Dear colleague,

A magnetron that runs on fresh working gas cannot deliver ions to its target faster than thermal motion delivers atoms to its plasma. I shall turn this statement into a critical current, evaluate it for argon at 0.3 Pa and 600 K near your aluminium target, and then ask what happens when one condition is changed. For each change I predict the effect by reasoning first and calculate it afterwards.

The reference case

My premises are these. The racetrack, the part of the target under the magnetically confined plasma, has area S. Ionisation takes place in a layer of thickness d above it. I treat the layer as planar, so that gas enters through its outer face, also of area S, and not through its edges. Beyond that face lies a reservoir of ideal monatomic gas with atomic mass M, pressure p, temperature T and number density n = p/(kT), where k is Boltzmann's constant. The atoms that cross the face inwards have the velocity distribution of a Maxwellian at rest with this n and T, whatever happens inside the layer; I call them fresh. The reservoir and the target are the two sources of atoms. The state is steady until I say otherwise, e is the elementary charge, and currents are magnitudes. The ion current I counts the charge that ions bring to the racetrack and leaves out electrons emitted from it.

Let v be the velocity component towards the target. Its normalised distribution is

f(v) = [M/(2πkT)]^(1/2) exp[−Mv²/(2kT)].

Atoms with velocities between v and v + dv cross unit area at the rate n v f(v) dv. Integrating over positive v gives the flux of fresh atoms,

Γ = n ∫₀^∞ v f(v) dv = n [kT/(2πM)]^(1/2) = n⟨v⟩/4 = p/(2πMkT)^(1/2),   (1)

where ⟨v⟩ = [8kT/(πM)]^(1/2) denotes the mean speed. If each fresh atom is ionised once, reaches the racetrack with a single charge and then takes no further part, the ion current is

I_c = eSΓ = eSp/(2πMkT)^(1/2).   (2)

If a fraction a of the fresh atoms does so and the rest are lost, I = aI_c. Since a cannot exceed 1, I_c is the ceiling for this kind of operation.

For argon, M = 39.95 amu. At the stated pressure and temperature n = 3.62 × 10¹⁹ m⁻³ and ⟨v⟩ = 564 m/s, so that Γ = 5.11 × 10²¹ m⁻² s⁻¹ and the critical current density is eΓ = 0.0818 A/cm². For a model racetrack with an assumed area of 40 cm²,

I_c = 3.27 A.

All currents below belong to this model, and each change starts from this reference case unless I name another starting point. Marking changed values with primes, we have from (2)

I_c′/I_c = (S′/S) (p′/p) (T/T′)^(1/2) (M/M′)^(1/2).   (3)

The voltage, the magnetic field and the properties of the target do not appear. At fixed S, p, T and M, changing them leaves the critical current where it was, and so no property of aluminium has been needed to find it.

Change 1. You double the pressure

At fixed temperature the atoms move as fast as before, and there are twice as many in each unit of volume. Twice as many must cross the face each second, so I expect the critical current to double.

With p′ = 0.60 Pa, equation (2) gives 6.54 A, a rise of 3.27 A. The response is linear, with a slope of 10.9 A/Pa.

Change 2. You widen the racetrack

Suppose that a different magnet arrangement spreads the plasma over an assumed 50 cm², with the gas unchanged. Each square centimetre receives the same supply as before. The total should therefore rise in proportion to the area, while the critical current density stays fixed.

Equation (2) gives 4.09 A, a rise of 25 %. If you hold the ion current constant while making this change, the ratio I/I_c, which measures the demand on the gas supply, falls by 20 %.

Change 3. You heat the gas

Let the temperature double to 1200 K. The mean speed rises by √2, but the flux is the product of speed and density, so the sign of the effect depends on what you hold fixed. I take three cases.

At fixed pressure the density halves. The loss of density outweighs the gain in speed, and the current should fall by the factor √2/2 = 1/√2. Equation (2) gives 2.31 A, a fall of 29.3 %.

At fixed density, as in a closed and uniformly heated vessel, the gain in speed is unopposed, and the current should rise by √2. The pressure is now 0.60 Pa, and (2) gives 4.63 A, a rise of 41.4 %.

In the third case the warm reservoir communicates with a large chamber, held at pressure p₀ and temperature T₀, through an opening much smaller than the mean free path. The gas on each side is Maxwellian, and there is no net flow of atoms through the opening. The flux leaving the warm side must then equal the flux arriving from the chamber, which the heating does not alter. I therefore expect no change at all. Equating the two fluxes by means of (1) gives

p/√T = p₀/√T₀.   (4)

The pressure of the warm gas rises to 0.424 Pa, its density falls by the factor 1/√2, and (2) returns 3.27 A, the reference value.

The three cases are summarised by writing p ∝ T^s, for which I_c ∝ T^(s − 1/2). They have s = 0, s = 1 and s = 1/2 respectively, and the sign of the response reverses at s = 1/2. Equation (4) also tells you how to use a gauge in the third arrangement. If your reading of 0.3 Pa is the pressure p₀ of a chamber at 300 K, and not the pressure of the warm gas, you must pair it with T₀ in (2). The critical current is then 4.63 A, which is 41.4 % above the value obtained by pairing that reading with 600 K.

Change 4. You replace the argon

At equal pressure and temperature all ideal gases have the same number density, and each singly charged ion carries the same charge. What differs is the speed, which varies as M^(−1/2). Krypton, with M = 83.80 amu, is a little more than twice as heavy as argon, so it should cost slightly more current than doubling the temperature at fixed pressure did. Neon, with M = 20.18 amu, is about half as heavy as argon and should gain a factor near √2.

Equation (2) gives 2.26 A for krypton, a fall of 31.0 %, and 4.60 A for neon, a rise of 40.7 %. These are changes of the ceiling. How easily each gas is ionised enters through the fraction a, to which I turn next.

Change 5. You double the ionisation frequency

Let ν be the probability per unit time that an atom in the layer is ionised. Raising ν does not bring a single additional atom across the outer face; it catches some of those that previously got through. The actual current should rise, by less than a factor of two, and I_c should not move.

To calculate this I take ν uniform and independent of the atom's velocity. Atoms fly straight until ionised, every ion reaches the racetrack singly charged, and an atom that reaches the target as a neutral takes no further part. An atom needs the time d/v to cross the layer, so it is ionised with probability 1 − exp(−νd/v). Put v₀ = (2kT/M)^(1/2), u = v/v₀ and Λ = νd/v₀. By (1), the fraction of the flux between u and u + du is 2u exp(−u²) du, and therefore

a(Λ) = ∫₀^∞ 2u exp(−u²) [1 − exp(−Λ/u)] du.   (5)

The square bracket is an increasing, concave function of Λ that starts at zero and tends to 1. The weight is positive and has unit integral, so a(Λ) has the same properties. In particular a(Λ) < a(2Λ) < 2a(Λ), as the reasoning required. For Λ → 0 the ratio a/Λ tends to ∫₀^∞ 2 exp(−u²) du = √π, and the current approaches eνSdn/2. This is the ionisation rate of the inward-moving half of the Maxwellian, multiplied by e. For Λ → ∞ the current approaches I_c and ceases to depend on ν.

With an assumed thickness d = 5 mm and an assumed ν = 2.0 × 10⁵ s⁻¹, the model has Λ = 2.00, a = 0.885 and I = 2.90 A. Doubling ν gives a = 0.976 and I = 3.19 A, a rise of 10.3 %. No increase of ν, however large, can add more than 13.0 % to the starting current.

We can now also predict how this actual current responds to heating at fixed p, ν and d. Doubling T lowers I_c by the factor 1/√2, and it lowers Λ by the same factor because the atoms cross faster. Since a is increasing and concave, a(Λ/√2) lies between a(Λ)/√2 and a(Λ). The current must therefore end between 1/2 and 1/√2 of its starting value. Equation (5) gives the ratio 0.643, or a current of 1.86 A.

How far can faster ionisation raise the current, and can it make up for the heating? The plot shows I = aI_c from (2) and (5) against ν for argon at 600 K and at 1200 K, with p = 0.3 Pa, S = 40 cm² and d = 5 mm held fixed. Each curve rises and then levels off at its own ceiling, 3.27 A and 2.31 A respectively, so no value of ν lets the hotter gas reach the 2.90 A that the cooler gas delivers at the assumed ν.

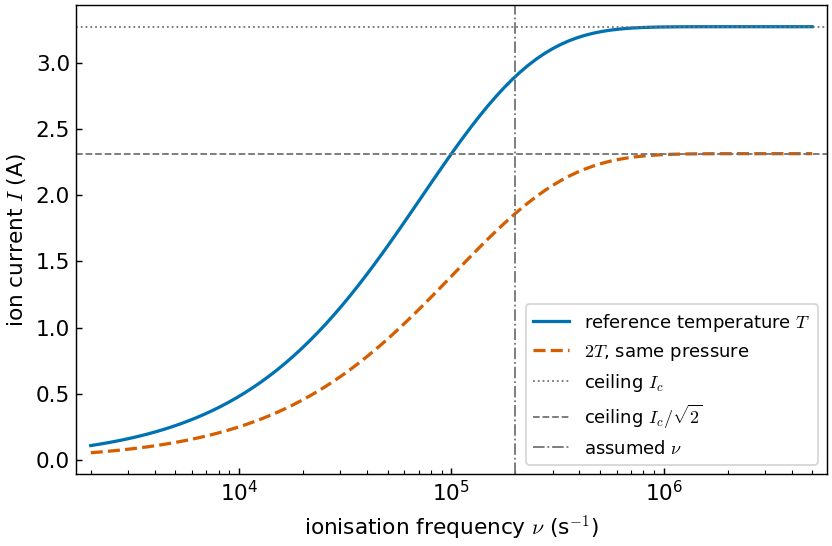

Change 6. Some ions arrive doubly charged

From here on I return to a = 1 and relax, one at a time, the premises that made I_c a ceiling. First let a fraction δ of the gas ions arrive with charge 2e. The count of atoms is untouched, while the mean charge per atom rises. The relative gain should equal δ, and double charging can at most double the current.

The mean charge is (1 − δ)e + 2δe = (1 + δ)e, so that

I = (1 + δ) I_c.   (6)

An assumed δ = 0.2 gives 3.93 A, a rise of 20 %.

Change 7. The gas is recycled

Now let a gas ion be neutralised at the target and released into the layer, where it may be ionised again. Call r the probability that an arriving ion comes back as an ion without having left the layer, and take r to be the same on every cycle. Such an atom does not cross the outer face again, so it is additional to the flux (1). The first return adds a fraction r to the current, and later returns add more. The gain should exceed r and grow faster than in proportion to it.

Let G be the number of gas ions arriving per second. It is the sum of first arrivals and returns, G = SΓ + rG. For singly charged ions and r < 1,

I = eG = I_c (1 + r + r² + …) = I_c/(1 − r).   (7)

The factor 1/(1 − r) is the mean number of times that a fresh atom strikes the target as an ion. An assumed r = 0.4 gives 5.45 A, a rise of 66.7 %. An assumed r = 0.6 gives 8.18 A, a rise of 150 %. The supply of fresh gas is the same in both cases.

Change 8. Sputtered metal is ionised

Switch recycling off again, and let each gas ion sputter Y_g target atoms and each metal ion Y_m. Let b be the probability that a sputtered atom is ionised and returns, singly charged, to the racetrack. These atoms come from the target, so they too are additional to (1). The first generation of metal ions adds the fraction bY_g to the current, and each later generation is bY_m times the one before. The gain should exceed bY_g, and it should grow faster than in proportion to b.

If N metal ions arrive per second, the steady balance is N = b(Y_g G + Y_m N). For bY_m < 1 its solution is N = bY_g G/(1 − bY_m), and with G = SΓ,

I = e(G + N) = I_c [1 + bY_g/(1 − bY_m)].   (8)

For bY_m ≥ 1 and bY_g G > 0 the balance has no finite, non-negative solution, so a steady state with these constant coefficients does not exist.

Here the target material enters for the first time. I use a model target with assumed yields Y_g = 0.6 and Y_m = 0.8, and the results are those of that model, not of aluminium. With an assumed b = 0.5, the first generation adds 30 % and all generations together add 50 %, giving 4.91 A. Raising b by half, to an assumed 0.75, gives 6.95 A. The metal part of the current has then grown by the factor 2.25.

Change 9. You shorten the pulse

Finally I give up the steady state, while keeping single charges, no recycling and no metal ions. Suppose that at the start of a pulse the layer contains no ions and is filled with gas at the reservoir density, and that the inflow remains Γ throughout. The stored atoms can be spent once per pulse. They should raise the ceiling on the mean current by an amount inversely proportional to the pulse length.

During a pulse of length t the atoms available number nSd + SΓt. Multiplying by e and dividing by t bounds the mean ion current:

I_mean ≤ I_c (1 + τ/t),   τ = nd/Γ = 4d/⟨v⟩.   (9)

With the thickness assumed above, τ = 0.0355 ms. For a pulse of 0.5 ms the bound is 3.50 A, which is 7.1 % above I_c. Shortening the pulse to 0.05 ms raises it to 5.59 A, or 70.9 % above I_c. For t much longer than τ the bound returns to (2). In a pulsed measurement it is therefore (9) that you must exceed before you can exclude operation on singly ionised, once-used gas.

What a steady reading tells you

The steady mechanisms can be combined. I take r and the yields per ion, independent of its charge, and allow any a. The gas balance becomes G = aSΓ + rG, the metal balance is unchanged, and the current is e[(1 + δ)G + N]. For r < 1 and bY_m < 1,

I = I_c [a/(1 − r)] [1 + δ + bY_g/(1 − bY_m)].   (10)

With a = 1, δ = 0.2, r = 0.4 and b = 0.5, the model gives 9.27 A, or 2.83 times I_c. Recycling multiplies both of the other gains, because each returning ion carries charge and sputters again. Double charging and metal ions add to each other, because the yields were taken to be independent of charge.

A converse follows from counting alone. Divide the steady ion current into four parts: one elementary charge for each fresh atom on its first arrival as an ion, any further charge on those ions, later arrivals of the same atoms, and metal ions. The first part is at most I_c. Any excess over I_c must therefore be carried by multiple charging, recycled gas or sputtered metal.

To apply this to your power supply, you must allow for emitted electrons. Let γ electrons escape from the target per arriving ion, with an assumed γ = 0.1 for every kind of ion. For singly charged ions the terminal current is (1 + γ)I, so fresh gas can account for as much as 3.60 A at the terminals.

Take a made-up steady reading of 10 A. If all ions are singly charged, I = 9.09 A and the ratio ρ = I/I_c is 2.78. At least the fraction 1 − 1/ρ, here 64 %, of the ion current is then carried by recycled gas and metal. With a = 1, recycling alone would require r = 1 − 1/ρ = 0.64, by (7). Metal alone would require b = (ρ − 1)/[Y_g + (ρ − 1)Y_m] = 0.88, by (8). Double charging alone cannot explain the reading, since even δ = 1 gives a terminal current of (2 + γ)I_c = 6.87 A. To carry the same current on singly ionised fresh argon, at the same temperature and racetrack area, you would need a pressure of at least ρp = 0.834 Pa.

At fixed a, r, δ, b and yields, the current (10) is proportional to I_c and obeys the same scaling law (3). A current proportional to pressure therefore does not prove that your discharge runs on fresh gas. Nor does a current below I_c, since a small a can offset the other factors in (10). A steady ion current above I_c does prove, under the premises stated, that recycled gas, sputtered metal or multiple charging takes part.